# Die gap opened by tape expansion with adhesive shear lag

When the tape under a row of singulated dies is stretched, each gap between neighbouring dies opens through two contributions. One is the stretch of the free tape in the gap. The other is the stretch of the tape under the dies, which the adhesive permits by shearing. This page derives both in a one-dimensional model and shows that a tape strain $\varepsilon$ in the gaps widens each gap by

$$
\Delta g=\varepsilon\left[g+2\lambda\tanh\frac{L}{2\lambda}\right],\qquad \lambda=\sqrt{\frac{E_t h_t h_a}{G_a}} .
$$

## Geometry and conventions

The stack has three layers: a continuous tape, an adhesive on the tape, and a row of identical dies on the adhesive. The row runs along $x$, and the dies are numbered by $n$ in the direction of increasing $x$.

| Symbol | Meaning |
|---|---|
| $L$ | length of a die along $x$ |
| $g$ | gap between dies before stretching, equal to the kerf width |
| $E_t$, $h_t$ | tensile modulus and thickness of the tape |
| $G_a$, $h_a$ | shear modulus and thickness of the adhesive |
| $u(x)$ | displacement of the tape along $x$ |
| $U_n$ | displacement of die $n$ along $x$ |
| $N(x)$ | tension in the tape, per unit width |
| $\tau(x)$ | shear stress in the adhesive |
| $\varepsilon$ | strain of the tape in the gaps |

Positions refer to the unloaded state, and displacements are measured from that state. A prime means $d/dx$. Tension is positive, and we take $\varepsilon>0$. All forces and energies are per unit width across the row.

## Premises

The results hold under the following five premises.

**P1. One dimension, small strain, statics.** The stack stays flat and does not bend, and nothing varies across its width. The tape strain is small compared with one, so equilibrium is written on the unloaded geometry. The unloaded state is free of stress, and the loaded state is at rest.

**P2. Rigid dies.** Each die translates along $x$ without deforming or rotating. The adhesive is the sole source of force on it along $x$.

**P3. Elastic tape.** The tape is a linear elastic membrane with the same thickness under the dies and in the gaps. Its displacement is uniform through its thickness, and

$$
N=E_t h_t\,u' . \tag{1}
$$

Here $E_t$ is the ratio of stress to strain along $x$. For an isotropic tape with Young's modulus $Y$ and Poisson ratio $\nu$, it equals $Y$ if the width contracts freely. If the width is held fixed, the transverse stress is $\nu$ times the stress along $x$, and Hooke's law gives $E_t=Y/(1-\nu^2)$.

**P4. Adhesive as a shear layer.** The adhesive is linear elastic and is bonded to tape and die without sliding or peeling. Its shear strain is uniform through its thickness. It carries no tension along $x$, and it carries no load in the gaps.

**P5. Loading from the ends.** The tape extends beyond the first and last die and is pulled there. No friction or other outside force acts on it along the row.

## Step 1. Force balance on the tape

Under die $n$, the lower face of the adhesive moves with the tape and the upper face moves with the die. We call the difference between the two displacements the shear displacement,

$$
s(x)=u(x)-U_n .
$$

By P4 the shear strain of the adhesive is $s/h_a$, and its shear stress is

$$
\tau=\frac{G_a}{h_a}\,s . \tag{2}
$$

Where $s>0$, the tape has moved further along $+x$ than the die. The adhesive then pulls the die towards $+x$ and the tape towards $-x$, which fixes the sign convention for $\tau$.

Consider the element of tape between $x$ and $x+dx$. The tape on its right pulls it with $+N(x+dx)$, the tape on its left with $-N(x)$, and the adhesive with $-\tau\,dx$. These forces sum to zero by P1, so

$$
N'=\tau . \tag{3}
$$

In a gap the adhesive exerts no force. There $N'=0$, so the tension and the strain are constant across each gap. The tension is also continuous at each die edge, because a jump would require a concentrated force, and a finite shear stress supplies none.

## Step 2. Every gap has the same strain

Put the origin of $x$ at the centre of die $n$, so that the die covers $-L/2\le x\le L/2$. By P2 the total force that the adhesive exerts on the die must vanish. With equation (3) this condition reads

$$
0=\int_{-L/2}^{L/2}\tau\,dx=N(L/2)-N(-L/2).
$$

The tension is therefore the same on both sides of the die. Repeating the argument from die to die shows that every gap carries the tension $N_0$ applied at the ends of the tape. By equation (1) every gap then has the same strain $\varepsilon$, with

$$
N_0=E_t h_t\,\varepsilon . \tag{4}
$$

The argument does not use the number of dies, and by P5 it covers the first and last die as well.

## Step 3. The shear-lag equation

The die is rigid, so $U_n$ does not depend on $x$ and $s'=u'$. Inserting equations (1) and (2) into equation (3) gives

$$
E_t h_t\,s''=\frac{G_a}{h_a}\,s .
$$

Dividing by $E_t h_t$ leaves a single parameter:

$$
s''=\frac{s}{\lambda^2},\qquad \lambda=\sqrt{\frac{E_t h_t h_a}{G_a}} . \tag{5}
$$

The ratio $E_t/G_a$ is a pure number and $h_t h_a$ is an area, so $\lambda$ is a length. We call it the shear-lag length. Its square is the tensile stiffness of the tape, $E_t h_t$, divided by the shear stiffness of the adhesive per unit area, $G_a/h_a$.

Since the tension is continuous and equals $N_0$ at both die edges, the boundary conditions are

$$
s'(-L/2)=s'(L/2)=\varepsilon . \tag{6}
$$

## Step 4. Solution under one die

The general solution of equation (5) is

$$
s=A\sinh\frac{x}{\lambda}+B\cosh\frac{x}{\lambda}.
$$

With the abbreviation $a=L/(2\lambda)$, the two conditions (6) become

$$
A\cosh a-B\sinh a=\varepsilon\lambda,\qquad A\cosh a+B\sinh a=\varepsilon\lambda .
$$

Their difference gives $B\sinh a=0$, so $B=0$ because $a>0$. Their sum gives $A=\varepsilon\lambda/\cosh a$. Both constants are fixed, and the unique solution is

$$
s(x)=\varepsilon\lambda\,\frac{\sinh(x/\lambda)}{\cosh a},\qquad u'(x)=\varepsilon\,\frac{\cosh(x/\lambda)}{\cosh a}. \tag{7}
$$

Because $s(0)=0$, each die moves with the point of the tape under its centre. At the two edges the shear displacement is

$$
s(\pm L/2)=\pm\,\varepsilon\lambda\tanh a . \tag{8}
$$

To see the meaning of $\lambda$, write the tape strain in terms of the distance $d=L/2-x$ from the right edge. Expanding both hyperbolic cosines into exponentials gives

$$
u'=\varepsilon\,\frac{e^{-d/\lambda}+e^{-(L-d)/\lambda}}{1+e^{-L/\lambda}} .
$$

The strain is a sum of two terms, each decaying inwards from one edge over the length $\lambda$. It is smallest under the centre of the die, where it equals $\varepsilon/\cosh a$.

The tension that the tape loses is carried by the die. By equation (3), the adhesive pulls the part of the die to the right of $x$ with the force $\int_x^{L/2}\tau\,dx=N_0-N(x)$, and the tension in the die at $x$ balances this force. At the centre the die therefore carries

$$
N_d=N_0\left(1-\frac{1}{\cosh a}\right). \tag{9}
$$

## Step 5. The opening of the gap

The edges of a rigid die move with the die, so the gap between dies $n$ and $n+1$ grows by $\Delta g=U_{n+1}-U_n$. Let $u_R$ be the tape displacement under the right edge of die $n$, and let $u_L$ be the tape displacement under the left edge of die $n+1$. Adding and subtracting these two displacements splits the opening into three parts:

$$
\Delta g=(u_R-U_n)+(u_L-u_R)+(U_{n+1}-u_L).
$$

- The first part is $s(L/2)$ for die $n$, which is $\varepsilon\lambda\tanh a$ by equation (8).
- The second part is the elongation of the free tape, of length $g$ and uniform strain $\varepsilon$, which is $\varepsilon g$.
- The third part is $-s(-L/2)$ for die $n+1$, which is again $\varepsilon\lambda\tanh a$.

Their sum is the result:

$$
\boxed{\;\Delta g=\varepsilon\,(g+\ell),\qquad \ell=2\lambda\tanh\frac{L}{2\lambda}\;} \tag{10}
$$

Integrating the strain in equation (7) from $-L/2$ to $L/2$ gives $\varepsilon\ell$. Thus $\ell$ is the length of free tape that would stretch by as much as the tape under one die does. Equation (10) holds for every gap in the row under premises P1 to P5.

## Step 6. Check by energy

One pitch of the row consists of one die and one gap. Its stored energy $W$ is the tensile energy of the tape plus the shear energy of the adhesive:

$$
W=\frac12E_t h_t\,\varepsilon^2 g+\frac12\int_{-L/2}^{L/2}\left[E_t h_t\,u'^2+\frac{G_a}{h_a}\,s^2\right]dx .
$$

Use $G_a/h_a=E_t h_t/\lambda^2$, equation (7) and the identity $\cosh^2 y+\sinh^2 y=\cosh 2y$. The integrand becomes $E_t h_t\varepsilon^2\cosh(2x/\lambda)/\cosh^2a$. The integral of $\cosh(2x/\lambda)$ over the die is $\lambda\sinh 2a=2\lambda\sinh a\cosh a$, so

$$
W=\frac12E_t h_t\,\varepsilon^2\,(g+2\lambda\tanh a)=\frac12N_0\,\Delta g .
$$

Clapeyron's theorem states that a linear elastic body in equilibrium, loaded from a stress-free state, stores half the product of the final load and the displacement through which it acts. The load on one pitch is $N_0$ and its elongation is $\Delta g$, so the energy agrees with equation (10).

## Consequences

### Bounds and limits

For $a>0$, $\tanh a$ is positive and smaller than both $a$ and $1$. Hence $\ell$ is positive and smaller than both $L$ and $2\lambda$, and

$$
\varepsilon g<\Delta g<\varepsilon\,\big[g+\min(L,2\lambda)\big]. \tag{11}
$$

At fixed die length, $\ell$ increases with $\lambda$, since

$$
\frac{\partial\ell}{\partial\lambda}=\frac{\sinh 2a-2a}{\cosh^2a}>0 .
$$

A softer or thicker adhesive therefore gives a wider opening at the same gap strain. Three limits follow from equation (10).

- **Rigid adhesive, $\lambda\to0$.** Here $\ell\to0$ and $\Delta g\to\varepsilon g$. The tape under the dies does not stretch.
- **Short dies, $L\ll\lambda$.** The series $\tanh a=a-a^3/3+\dots$ gives $\ell=L\,[1-L^2/(12\lambda^2)+\dots]$. The opening tends to $\varepsilon(g+L)$, the elongation of one pitch of bare tape.
- **Long dies, $L\gg\lambda$.** The difference $2\lambda-\ell=4\lambda/(e^{L/\lambda}+1)$ tends to zero. The opening tends to $\varepsilon(g+2\lambda)$, which does not depend on the die length.

### Gap strain and mean strain

Each die moves with the tape under its centre, so the tape between two neighbouring centres has the initial length $L+g$ and lengthens by $\Delta g$. Its mean strain is

$$
\bar\varepsilon=\frac{\Delta g}{L+g}=\varepsilon\,\frac{g+\ell}{L+g}. \tag{12}
$$

Since $\ell<L$, the mean strain is smaller than the gap strain. If the tension is prescribed, equation (4) fixes $\varepsilon$, and the opening depends on the adhesive through equation (10). If the mean strain is prescribed, the opening is $\bar\varepsilon(L+g)$ for any adhesive. The adhesive then sets the tension needed to produce that opening, $N_0=E_t h_t\,\Delta g/(g+\ell)$.

### Shear at the die edge

By equations (2) and (7), the magnitude of the shear stress increases from zero at the die centre to its largest value at the edges. With equation (8) and $G_a/h_a=E_t h_t/\lambda^2$, that value is

$$
\tau_e=\frac{G_a}{h_a}\,\varepsilon\lambda\tanh a=\frac{E_t h_t\,\Delta g\,\tanh a}{\lambda\,(g+\ell)} . \tag{13}
$$

Hold the tape, the geometry and the opening fixed, and increase $\lambda$ by changing the adhesive. In the last expression $\tanh a$ falls, while $\lambda$ and $\ell$ rise. A softer or thicker adhesive therefore reaches the same opening with a lower edge stress.

## Numerical illustration

Take GaAs dies of length 0.3 mm, separated by kerfs of 20 µm, on a PVC tape stretched to a gap strain of 1 %. No material property of GaAs enters, because the dies are rigid by P2.

We represent the tape by a model with an assumed modulus $E_t$ of 50 MPa and an assumed thickness of 80 µm. Its adhesive has an assumed shear modulus of 1 MPa and an assumed thickness of 10 µm. The values below belong to this model and are not properties of PVC or of a particular tape.

| Quantity | Equation | Value |
|---|---|---|
| Shear-lag length $\lambda$ | (5) | 200 µm |
| Ratio $a=L/(2\lambda)$ | (5) and the definition of $a$ | 0.750 |
| Equivalent free length $\ell$ | (10) | 254 µm |
| Tape tension in the gaps $N_0$ | (4) | 40 N/m |
| Tape strain under the die centre | (7) | 0.772 % |
| Tension carried by the die at its centre $N_d$ | (9) | 9.10 N/m |
| Mean strain $\bar\varepsilon$ | (12) | 0.856 % |
| Edge shear stress $\tau_e$ | (13) | 0.127 MPa |
| Edge shear strain $\tau_e/G_a$ | (13) | 0.127 |
| Opening from the free tape, $\varepsilon g$ | (10) | 0.200 µm |
| Opening from the tape under the dies, $\varepsilon\ell$ | (10) | 2.54 µm |
| Total opening $\Delta g$ | (10) | 2.74 µm |

In this model $L<2\lambda$, so the upper bound in equation (11) is $\varepsilon(g+L)$, which is 3.20 µm. The opening reaches 85.6 % of that bound. The tape under the dies supplies 92.7 % of the opening, which makes the opening 13.7 times the value $\varepsilon g$ that a rigid adhesive would give at the same gap strain. Each gap widens from 20 µm to 22.7 µm.

The opening rises from the rigid-adhesive value $\varepsilon g$ along the long-die limit $\varepsilon(g+2\lambda)$ and then levels off at the short-die limit $\varepsilon(g+L)$ as the shear-lag length grows. The figure shows equation (10) and these limits against $\lambda$ on logarithmic axes, with $L$ = 0.3 mm, $g$ = 20 µm and $\varepsilon$ = 1 % held fixed. The two upper bounds cross at $\lambda=L/2$, which is 150 µm, so the model tape, with $\lambda$ = 200 µm, lies in the transition between long and short dies.

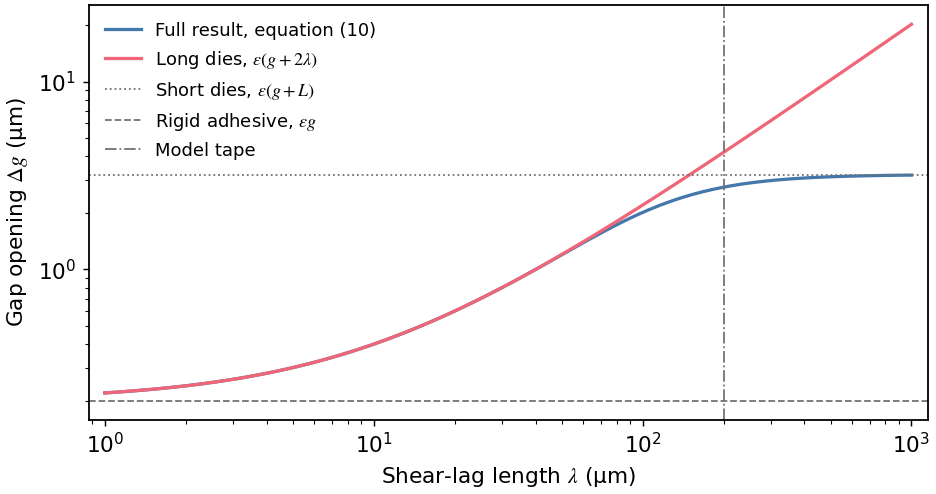

